# Rotation patterns and reconstruction of a shielding tensor: problems with solutions

**Conventions.** A static crystal carries Cartesian axes $x,y,z$ fixed in it. The field has magnitude $B_0$ and, seen from the crystal, the direction of the unit vector $\mathbf b$. The nucleus has spin 1/2, all nuclei observed occupy equivalent sites with the same tensor orientation, and the Hamiltonian contains the Zeeman and shielding terms alone:

$$H=-\hbar\gamma B_0\,\mathbf I\cdot(\mathbf 1-\boldsymbol\sigma)\,\mathbf b .$$

The bare-nucleus frequency is $\nu_L=|\gamma|B_0/2\pi$. A reference line at $\nu_r$ defines $\sigma_r=1-\nu_r/\nu_L$. Line positions are stated as the number $y=(\nu-\nu_r)/\nu_L$, and 1 ppm means $10^{-6}$. Rotations are right-handed for positive angle.

## Problem 1. From the Hamiltonian to a quadratic form

Find $\nu$ to second order in $\boldsymbol\sigma$. Show that the antisymmetric part of $\boldsymbol\sigma$ is absent at first order, and define the tensor $\mathbf T$ that governs $y$.

### Solution

The Hamiltonian is that of a spin in the effective field $B_0(\mathbf 1-\boldsymbol\sigma)\mathbf b$. The transition frequency is therefore

$$\nu=\nu_L\,|\mathbf b-\boldsymbol\sigma\mathbf b| .$$

Split $\boldsymbol\sigma\mathbf b$ into a part along $\mathbf b$ and a part normal to it:

$$\boldsymbol\sigma\mathbf b=s\,\mathbf b+\mathbf q,\qquad s=\mathbf b\cdot\boldsymbol\sigma\mathbf b,\qquad \mathbf q\cdot\mathbf b=0 .$$

Pythagoras' theorem gives

$$\frac{\nu}{\nu_L}=\sqrt{(1-s)^2+q^2}=1-s+\tfrac12q^2+O(\sigma^3).$$

Now write $\boldsymbol\sigma=\boldsymbol\sigma^{s}+\boldsymbol\sigma^{a}$, with $\sigma^{s}_{jk}=\sigma^{s}_{kj}$ and $\sigma^{a}_{jk}=-\sigma^{a}_{kj}$. Exchanging the summation indices gives

$$\sum_{jk}b_jb_k\sigma^{a}_{jk}=-\sum_{jk}b_jb_k\sigma^{a}_{jk}=0 .$$

The antisymmetric part thus drops out of $s$. It enters through $\mathbf q$, which contains $\boldsymbol\sigma^{a}\mathbf b$, and so first appears at second order.

Keeping the first order and subtracting $\nu_r/\nu_L=1-\sigma_r$, we obtain

$$y=\mathbf b\cdot\mathbf T\mathbf b,\qquad \mathbf T=\sigma_r\mathbf 1-\boldsymbol\sigma^{s}.$$

$\mathbf T$ is symmetric and has six independent elements. All later problems use this first-order form.

## Problem 2. One rotation

The field initially lies along the crystal's $z$ axis. The crystal is turned by $\varphi$ about its $x$ axis, which stays normal to the field. Find $y(\varphi)$, and state what happens if the crystal is turned in the opposite sense. Then give the patterns for rotations about $y$ and $z$, obtained by cyclic exchange of the axes.

### Solution

When the crystal turns by $+\varphi$, the field turns by $-\varphi$ as seen from the crystal. Hence

$$\mathbf b=(0,\sin\varphi,\cos\varphi),$$

$$y=T_{zz}\cos^2\varphi+T_{yy}\sin^2\varphi+2T_{yz}\sin\varphi\cos\varphi .$$

The double-angle formulas turn this into

$$y=A_x+B_x\cos2\varphi+C_x\sin2\varphi,$$

$$A_x=\tfrac12(T_{yy}+T_{zz}),\qquad B_x=\tfrac12(T_{zz}-T_{yy}),\qquad C_x=T_{yz}.$$

Turning the crystal in the opposite sense replaces $\varphi$ by $-\varphi$. This leaves $A_x$ and $B_x$ unchanged and gives $C_x=-T_{yz}$. The sign of $C_x$ therefore has meaning only together with the sense of rotation.

The cyclic exchange $x\to y\to z\to x$ supplies the other two patterns:

| Rotation axis | Field direction at $\varphi=0$ | $A$ | $B$ | $C$ |
|---|---|---|---|---|
| $x$ | $z$ | $(T_{yy}+T_{zz})/2$ | $(T_{zz}-T_{yy})/2$ | $T_{yz}$ |
| $y$ | $x$ | $(T_{zz}+T_{xx})/2$ | $(T_{xx}-T_{zz})/2$ | $T_{zx}$ |
| $z$ | $y$ | $(T_{xx}+T_{yy})/2$ | $(T_{yy}-T_{xx})/2$ | $T_{xy}$ |

## Problem 3. Coefficients from readings

In one rotation, $N\ge3$ readings $y_k$ are taken at $\varphi_k=\pi k/N$, $k=0,\dots,N-1$. Their errors are independent, with zero mean and common variance $s_0^2$. Find the least-squares values of $A,B,C$ and their variances.

### Solution

For $N\ge3$ the geometric sums of $e^{2i\varphi_k}$ and $e^{4i\varphi_k}$ over $k$ both vanish. It follows that the functions $1,\cos2\varphi,\sin2\varphi$ are mutually orthogonal on the set of angles, with squared norms $N,N/2,N/2$. Projection then gives

$$A=\frac1N\sum_ky_k,\qquad B=\frac2N\sum_ky_k\cos2\varphi_k,\qquad C=\frac2N\sum_ky_k\sin2\varphi_k .$$

Adding the squares of the weights gives

$$\operatorname{var}A=\frac{s_0^2}{N},\qquad \operatorname{var}B=\operatorname{var}C=\frac{2s_0^2}{N}.$$

Orthogonality also makes the three errors uncorrelated. If trial values $A',B',C'$ replace the fitted ones, the sum of squared residuals grows by

$$N\left[(A-A')^2+\tfrac12(B-B')^2+\tfrac12(C-C')^2\right].$$

For $N=4$ the angles are $0,\pi/4,\pi/2,3\pi/4$, and the formulas reduce to

$$A=\tfrac14(y_0+y_1+y_2+y_3),\qquad B=\tfrac12(y_0-y_2),\qquad C=\tfrac12(y_1-y_3).$$

One combination of the four readings is left over:

$$d=y_0-y_1+y_2-y_3 .$$

It vanishes for error-free readings, and its variance is $4s_0^2$.

## Problem 4. Nine coefficients, six elements

Show that the three rotations determine $\mathbf T$. Find all independent linear relations that error-free coefficients must satisfy.

### Solution

The off-diagonal elements are read directly from $C_x,C_y,C_z$. The diagonal elements follow from the averages, for example

$$T_{zz}=A_x+A_y-A_z,$$

together with its cyclic counterparts. Since the nine coefficients fix all six elements, the linear map from elements to coefficients has rank six. Its image obeys $9-6=3$ independent linear relations.

Subtracting two averages gives $A_y-A_z=\frac12(T_{zz}-T_{yy})$, which is $B_x$. In the same way,

$$B_x=A_y-A_z,\qquad B_y=A_z-A_x,\qquad B_z=A_x-A_y .$$

These relations are independent because each contains a different $B$, so they form the complete set. Their sum gives the corollary $B_x+B_y+B_z=0$.

No relation contains a $C$. The relations therefore test the diagonal elements and leave the off-diagonal ones unchecked.

For readings with errors, define the closure errors

$$e_x=B_x-(A_y-A_z),\quad e_y=B_y-(A_z-A_x),\quad e_z=B_z-(A_x-A_y).$$

If each rotation has $N$ readings as in Problem 3, each closure error has the variance

$$\frac{2s_0^2}{N}+\frac{s_0^2}{N}+\frac{s_0^2}{N}=\frac{4s_0^2}{N}.$$

For $N=4$ its standard deviation equals that of a single reading.

## Problem 5. Using all coefficients at once

With errors present, different routes to $T_{zz}$ disagree. Find the diagonal elements that minimise the sum of squared residuals over all three rotations, each having the same $N$.

### Solution

By Problem 3, the part of the sum that depends on the diagonal elements is $N\Phi$, with

$$\begin{aligned}\Phi={}&\left(A_x-\tfrac{T_{yy}+T_{zz}}2\right)^2+\tfrac12\left(B_x-\tfrac{T_{zz}-T_{yy}}2\right)^2\\&+\text{cyclic terms}.\end{aligned}$$

Setting $\partial\Phi/\partial T_{zz}=0$ gives

$$\tfrac34T_{zz}+\tfrac18(T_{xx}+T_{yy})=\tfrac12(A_x+A_y)+\tfrac14(B_x-B_y).$$

Add the three cyclic equations. The $B$ terms cancel, leaving

$$T_{xx}+T_{yy}+T_{zz}=A_x+A_y+A_z .$$

Use this trace to eliminate $T_{xx}+T_{yy}$ from the first equation:

$$T_{zz}=\tfrac15\left[3A_x+3A_y-A_z+2B_x-2B_y\right].$$

The other two elements follow cyclically:

$$T_{xx}=\tfrac15\left[3A_y+3A_z-A_x+2B_y-2B_z\right],$$

$$T_{yy}=\tfrac15\left[3A_z+3A_x-A_y+2B_z-2B_x\right].$$

The off-diagonal elements remain $T_{yz}=C_x$, $T_{zx}=C_y$, $T_{xy}=C_z$, because each occurs in one coefficient.

## Problem 6. A rotation in the wrong sense

Suppose the sense of one rotation was recorded wrongly. Which properties of the reconstructed tensor change? Can a known axial symmetry of $\mathbf T$ reveal the mistake?

### Solution

The mistake reverses one off-diagonal element. The closure errors do not change, since they contain no $C$. The trace and the sum of the principal second-order minors do not change either, since off-diagonal elements enter them as squares at most. The determinant contains the term $2T_{yz}T_{zx}T_{xy}$, so

$$\det\mathbf T'=\det\mathbf T-4\,T_{yz}T_{zx}T_{xy}.$$

If all three off-diagonal elements are nonzero, the principal values are wrong.

Two wrong senses act differently. Reversing $T_{zx}$ and $T_{xy}$ together gives $\mathbf D\mathbf T\mathbf D$ with $\mathbf D=\operatorname{diag}(-1,1,1)$. The principal values survive, and the $x$ components of the principal axes change sign.

Now let the true tensor be axial about the unit vector $\mathbf n$:

$$T_{jk}=T_\perp\delta_{jk}+\Delta\,n_jn_k,\qquad \Delta=T_\parallel-T_\perp\neq0 .$$

Its traceless part $\mathbf S$ has the eigenvalues $2\Delta/3,-\Delta/3,-\Delta/3$, hence $\det\mathbf S=2\Delta^3/27$. The product of its off-diagonal elements is $\Delta^3(n_xn_yn_z)^2$. After one reversal,

$$\det\mathbf S'=\Delta^3\left[\tfrac{2}{27}-4(n_xn_yn_z)^2\right].$$

The sum of the squared eigenvalues is still $2\Delta^2/3$. A traceless axial tensor with this sum has anisotropy $+\Delta$ or $-\Delta$, and thus determinant $\pm2\Delta^3/27$. The faulty tensor is therefore axial in two cases:

- $n_xn_yn_z=0$. The determinant is unchanged and the principal values are correct.
- $(n_xn_yn_z)^2=1/27$. By the inequality of arithmetic and geometric means this requires $n_x^2=n_y^2=n_z^2=1/3$. The anisotropy then comes out with the wrong sign.

For every other direction $\mathbf n$, the loss of axial symmetry reveals the wrong sense.

## Problem 7. $^{13}$C in a silicon carbide crystal: the tensor

Consider a model silicon carbide crystal. Its $^{13}$C nuclei are assumed to occupy equivalent sites, each on a threefold axis of the same direction $\mathbf n$, and to obey the Hamiltonian stated at the start. The axes $x,y,z$ are the edges of a cube to which the crystal is fixed. The three rotations of Problem 2 give these exercise readings of $y$ in ppm:

| Rotation axis | $\varphi=0$ | $\varphi=\pi/4$ | $\varphi=\pi/2$ | $\varphi=3\pi/4$ |
|---|---|---|---|---|
| $x$ | 2.04 | -0.29 | 15.53 | 17.78 |
| $y$ | 17.97 | 4.03 | 1.97 | 16.04 |
| $z$ | 15.47 | 13.78 | 18.06 | 19.71 |

Test the three consistency relations and reconstruct $\mathbf T$.

### Solution

The formulas for $N=4$ in Problem 3 give the coefficients, in ppm:

| Rotation axis | $A$ | $B$ | $C$ |
|---|---|---|---|
| $x$ | 8.7650 | -6.7450 | -9.0350 |
| $y$ | 10.0025 | 8.0000 | -6.0050 |
| $z$ | 16.7550 | -1.2950 | -2.9650 |

The leftover combinations $d_x,d_y,d_z$ each have variance $4s_0^2$. They provide an estimate of the reading error that does not use the consistency relations:

$$s_0^2\approx\tfrac1{12}(d_x^2+d_y^2+d_z^2),\qquad s_0\approx 0.046\ \text{ppm}.$$

The closure errors are $e_x=0.0075$ ppm, $e_y=0.0100$ ppm and $e_z=-0.0575$ ppm. Each has the standard deviation $s_0$ by Problem 4, and all three lie within $2s_0$ of zero. By this criterion the relations are satisfied.

Problem 5 then gives the elements in ppm:

$$\begin{aligned}T_{xx}&=18.020, & T_{yy}&=15.492, & T_{zz}&=2.011,\\ T_{yz}&=-9.035, & T_{zx}&=-6.005, & T_{xy}&=-2.965.\end{aligned}$$

## Problem 8. $^{13}$C in a silicon carbide crystal: anisotropy and axis

Show that the threefold axis makes $\mathbf T$ axial. Find the principal values, the direction $\mathbf n$ and the shielding anisotropy $\sigma_\parallel-\sigma_\perp$, where $\sigma_\parallel$ and $\sigma_\perp$ are principal values of $\boldsymbol\sigma^s$. Check the sense of the rotation about $x$.

### Solution

**Symmetry.** Let $\mathbf R$ be the rotation by $2\pi/3$ about $\mathbf n$. Symmetry requires $\mathbf R\mathbf T=\mathbf T\mathbf R$. Then $\mathbf R(\mathbf T\mathbf n)=\mathbf T\mathbf n$, so $\mathbf T\mathbf n$ lies along $\mathbf n$, and $\mathbf n$ is a principal axis. Because $\mathbf T$ is symmetric, the plane normal to $\mathbf n$ contains another principal axis $\mathbf u$. The vector $\mathbf R\mathbf u$ has the same principal value and is not parallel to $\mathbf u$. The whole plane therefore shares one value $T_\perp$.

**Principal values.** The roots of $\det(\mathbf T-\lambda\mathbf 1)=0$ are, in ppm,

$$\lambda_1=-4.511,\qquad \lambda_2=19.976,\qquad \lambda_3=20.058.$$

The close pair belongs to the plane normal to $\mathbf n$. Its difference is 0.082 ppm, whereas error-free readings would give zero. Averaging the pair gives

$$T_\parallel=\lambda_1=-4.51\ \text{ppm},\qquad T_\perp=\tfrac12(\lambda_2+\lambda_3)=20.02\ \text{ppm}.$$

**Axis.** The rows of $\mathbf T-\lambda_1\mathbf 1$ are orthogonal to $\mathbf n$. The cross product of the first two rows is

$$\mathbf m=\begin{pmatrix}T_{xy}T_{yz}-T_{zx}(T_{yy}-\lambda_1)\\ T_{zx}T_{xy}-(T_{xx}-\lambda_1)T_{yz}\\ (T_{xx}-\lambda_1)(T_{yy}-\lambda_1)-T_{xy}^2\end{pmatrix}.$$

Division by its length gives

$$\mathbf n=(0.285,\ 0.429,\ 0.857).$$

The opposite vector describes the same axis.

The line position $y$ is plotted against the rotation angle for the three rotations, with the curves calculated from the reconstructed $\mathbf T$ and the readings shown as points. The readings lie close to their curves. All three curves peak near $T_\perp$, because in each rotation the field passes through a direction normal to $\mathbf n$.

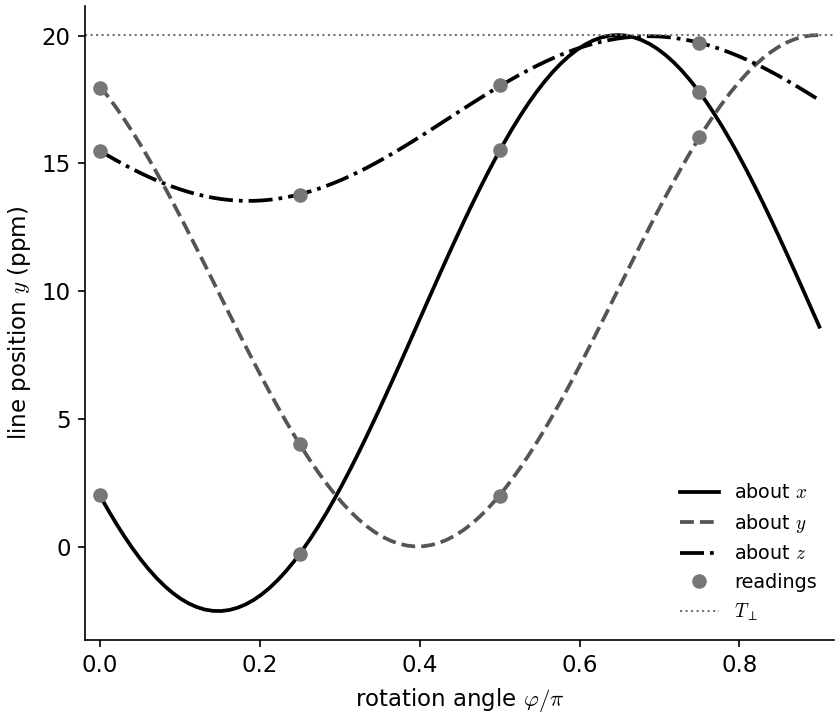

**Shielding anisotropy.** From $\mathbf T=\sigma_r\mathbf 1-\boldsymbol\sigma^s$, the reference shielding cancels in the difference:

$$\sigma_\parallel-\sigma_\perp=-(T_\parallel-T_\perp)=24.53\ \text{ppm}.$$

**Sense of rotation.** Reversing the sign of $C_x$ alone would give the principal values -3.33, 14.14 and 24.71 ppm. The upper two would then differ by 10.57 ppm, in conflict with the threefold axis. The components of $\mathbf n$ are nonzero and unequal in magnitude, so neither exceptional case of Problem 6 applies. Given that the other two senses are correct, the recorded sense about $x$ is confirmed.

For this model crystal, the three rotations thus yield the symmetric shielding tensor up to the reference constant $\sigma_r$. Its anisotropy is 24.53 ppm, and its unique axis is $\mathbf n$.